Dear colleague,

To turn the subthreshold swing of your silicon MOSFETs at 77 K into a density of interface states, you need the relation

$$S=S_0\left[1+\frac{C_D+C_{it}}{C_{ox}}\right],\qquad S_0=\ln 10\,\frac{kT}{q},\qquad C_{it}=q^2D_{it}(E_F).\tag{1}$$

The last equality treats $D_{it}$ as constant over the few $kT$ around the Fermi level $E_F$ in which the states go from full to empty. Your $D_{it}$ rises toward the conduction band edge, so I will drop that assumption, derive the first correction and evaluate it for a model device.

**Premises.** Take a long n-channel transistor with gate voltage $V_G$, drain current $I$ and swing $S=dV_G/d\log_{10}I$. The elementary charge $q$ is positive. The oxide, depletion and interface-state capacitances $C_{ox}$, $C_D$ and $C_{it}$ are per unit area, and $D_{it}$ is per unit area and energy. I keep the following throughout.

- The drain voltage is fixed and much smaller than $kT/q$, so the channel is uniform. The mobility is constant, so $I$ is proportional to the electron sheet density $n_s$.
- The channel electrons are nondegenerate: $n_s=N_s e^{-\Delta/kT}$, where $N_s$ is constant and $\Delta=E_c-E_F$ is the distance from the Fermi level to the conduction band edge at the interface.
- The interface states are independent levels, fixed relative to $E_c$, each holding at most one electron. They stay in equilibrium with the channel during the sweep, with occupation $f=1/[1+e^{(E-E_F)/kT}]$.
- The gate is an ideal conductor, and the trapped and mobile electrons lie in the plane of the interface.

**Where the assumption enters.** I measure energies relative to the band edge at the interface. An increase $d\psi$ of the band bending then raises $E_F$ by $q\,d\psi$, so that $d\ln I=q\,d\psi/kT$. Gauss's law gives

$$V_G=V_0+\psi+\frac{Q_D+qN_{it}+qn_s}{C_{ox}}.$$

Here $Q_D$ is the magnitude of the depletion charge per area and $N_{it}$ is the number of trapped electrons per area. The constant $V_0$ collects the work-function difference and the fixed charges, including that of the empty states. Differentiating with respect to $\psi$ gives

$$S=S_0\frac{dV_G}{d\psi}=S_0\left[1+\frac{C_D+C_{it}+C_n}{C_{ox}}\right],\tag{2}$$

with $C_D=dQ_D/d\psi$, $C_{it}=q\,dN_{it}/d\psi$ and $C_n=q^2n_s/kT$. By weak inversion I mean that $C_n$ is dropped; its size in the model is given below.

So far the shape of $D_{it}$ has played no part. It enters through $N_{it}=\int D_{it}(E)f\,dE$. Differentiating under the integral and putting $t=(E-E_F)/kT$, I find

$$C_{it}=q^2\int_{-\infty}^{\infty}D_{it}(E_F+kTt)\,w(t)\,dt,\qquad w(t)=\frac{1}{4\cosh^2(t/2)}.\tag{3}$$

The weight $w$ is positive and even, and it has unit area. Your swing therefore measures a thermal average of $D_{it}$, and (1) follows when $D_{it}$ is taken outside the integral at its value at $E_F$. That step is the assumption.

The lower bound on the swing does not depend on this step. Since $w>0$ and $D_{it}\ge0$, equation (3) gives $C_{it}\ge0$ for any shape of $D_{it}$. With $C_D\ge0$, equation (2) then gives $S\ge S_0$.

**The first correction.** To expand (3) I need the moments of $w$, which follow from one integral. The substitution $y=e^t$ turns it into Euler's beta integral, and the reflection formula for the gamma function gives, for $|\theta|<1$,

$$G(\theta)=\int_{-\infty}^{\infty}e^{\theta t}w\,dt=\int_0^\infty\frac{y^\theta\,dy}{(1+y)^2}=\Gamma(1+\theta)\Gamma(1-\theta)=\frac{\pi\theta}{\sin\pi\theta}.\tag{4}$$

Its series is

$$G(\theta)=1+\frac{\pi^2}{6}\theta^2+\frac{7\pi^4}{360}\theta^4+\dots$$

The odd moments of $w$ thus vanish, the second is $\pi^2/3$ and the fourth is $7\pi^4/15$. Now let $D_{it}$ be smooth, and for the moment continue it smoothly past the band edge. Inserting its Taylor series in (3) gives the Sommerfeld expansion

$$C_{it}=q^2\left[D_{it}+\frac{\pi^2}{6}(kT)^2D_{it}''+\frac{7\pi^4}{360}(kT)^4D_{it}''''+\dots\right]_{E=E_F},$$

where primes denote derivatives with respect to energy. The first correction to (1) is

$$\delta S=S_0\,\frac{\pi^2}{6}\,\frac{q^2(kT)^2D_{it}''(E_F)}{C_{ox}}.\tag{5}$$

The slope of $D_{it}$ drops out, because on a linear rise the extra states above $E_F$ make up for those missing below it. The curvature sets the sign: a density that bends upward gives a larger swing than (1) predicts.

**An exponential tail.** For your rising density I take the model

$$D_{it}(E)=D_c\,e^{(E-E_c)/E_0}\quad\text{for }E<E_c,$$

with no interface states above $E_c$. Put $\theta=kT/E_0$ and $b=\Delta/kT$. Since $D_{it}''=D_{it}/E_0^2$, the first correction multiplies $C_{it}$ by $1+\pi^2\theta^2/6$, whatever the gate voltage.

For this tail I can also sum the series and restore the band edge. The integral (3) is the integral (4) cut off at $t=b$, so for $\theta<1$

$$C_{it}=q^2D_{it}(E_F)\,[G(\theta)-\rho],\qquad \rho=\int_b^\infty e^{\theta t}w\,dt<\frac{e^{-(1-\theta)b}}{1-\theta}.\tag{6}$$

The bound follows from $w=e^{-t}/(1+e^{-t})^2<e^{-t}$. Equation (5) is thus the leading correction when $\theta$ is small and $\rho$ is small compared with $\pi^2\theta^2/6$. For $\theta\ge1$ the integral (4) diverges, and (3) must be evaluated with the band edge in place.

**Size at 77 K.** I assume the following parameters, so the numbers below belong to the model:

- a tail with $D_c$ = 10¹⁴ $\mathrm{eV^{-1}\,cm^{-2}}$ and $E_0$ = 20 meV;
- a dielectric of thickness 2 nm and relative permittivity 4;
- a depletion width of 100 nm, held fixed over the sweep;
- a channel with $N_s$ = 10¹² $\mathrm{cm^{-2}}$.

For the relative permittivity of silicon I take the compiled value 11.7 (Ioffe Institute, 300 K) and assume it unchanged on cooling. Each of $C_{ox}$ and $C_D$ is a permittivity divided by a thickness, which gives $C_D/C_{ox}$ = 0.0585.

At this temperature $kT$ = 6.64 meV, $S_0$ = 15.28 mV/decade and $\theta$ = 0.332. Without interface states the swing would be $S_b=S_0(1+C_D/C_{ox})$ = 16.17 mV/decade.

The first correction raises $C_{it}$ by 18.1 %. The next term adds 2.3 %, and the whole series gives $G-1$ = 20.7 %. The table lists the swing in mV/decade at three Fermi levels, which span 2.6 decades of current.

| $\Delta$ (meV) | $D_{it}(E_F)$ ($\mathrm{eV^{-1}\,cm^{-2}}$) | $S$ from (1) | $S$ from (1) plus (5) | $S$ with $C_{it}$ from (6) |
|---|---|---|---|---|
| 100 | 6.74 × 10¹¹ | 17.10 | 17.27 | 17.30 |
| 80 | 1.83 × 10¹² | 18.70 | 19.16 | 19.23 |
| 60 | 4.98 × 10¹² | 23.05 | 24.30 | 24.45 |

In the last row $\delta S$ = 1.25 mV/decade. This is 5.4 % of the swing from (1), and it makes up 89 % of the difference between (1) and the last column. In the same row the band edge contributes $\rho$ = 0.0036, and the dropped $C_n$ would add 0.025 mV/decade. Each of these two changes the swing by less than a tenth of $\delta S$. Relative to $\delta S$, both $C_n$ and the bound on $\rho$ fall as $e^{-(1-\theta)b}$ when the Fermi level moves deeper into the gap.

Equation (6) multiplies the $C_{it}$ of (1) by $G-\rho$, a factor that the first correction approximates by $1+\pi^2\theta^2/6$. The figure shows both, together with $G$ alone, against $\theta$ as $E_0$ is varied at $T$ = 77 K and $\Delta$ = 60 meV. At the model's $\theta$ = 0.332 the first correction gives most of the rise above 1; for a steeper tail it falls increasingly short, while $G$, which ignores the band edge, overshoots.

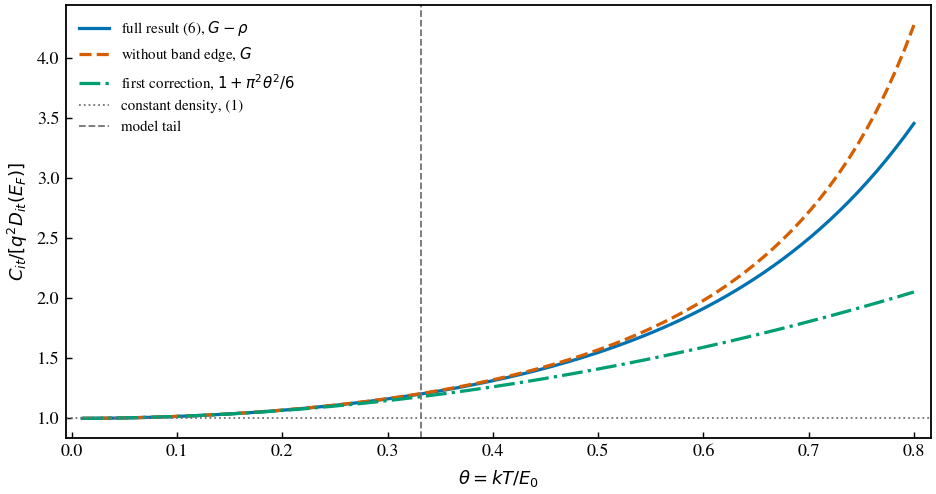

**Correcting your data.** With $\rho$ dropped, $S-S_b$ is proportional to $e^{E_F/E_0}$, while $I$ is proportional to $e^{E_F/kT}$. Hence $S-S_b\propto I^\theta$. Once you know $C_{ox}$ and $C_D$, a single transfer curve supplies both the exponent and the corrected density:

$$\theta=\frac{d\ln(S-S_b)}{d\ln I},\qquad D_{it}(E_F)=\frac{C_{ox}}{q^2}\,\frac{S-S_b}{S_0}\,\frac{\sin\pi\theta}{\pi\theta}.\tag{7}$$

Because $G$ does not depend on $E_F$, inverting (1) gives you the right decay energy $E_0$ but a density too large by the factor $G$.

As a check, treat the last column of the table as your data. Its first and last rows give $\theta$ = 0.331. At $\Delta$ = 60 meV, inverting (1) returns 1.203 times the density put into the model, whereas (7) returns 0.998 times that density.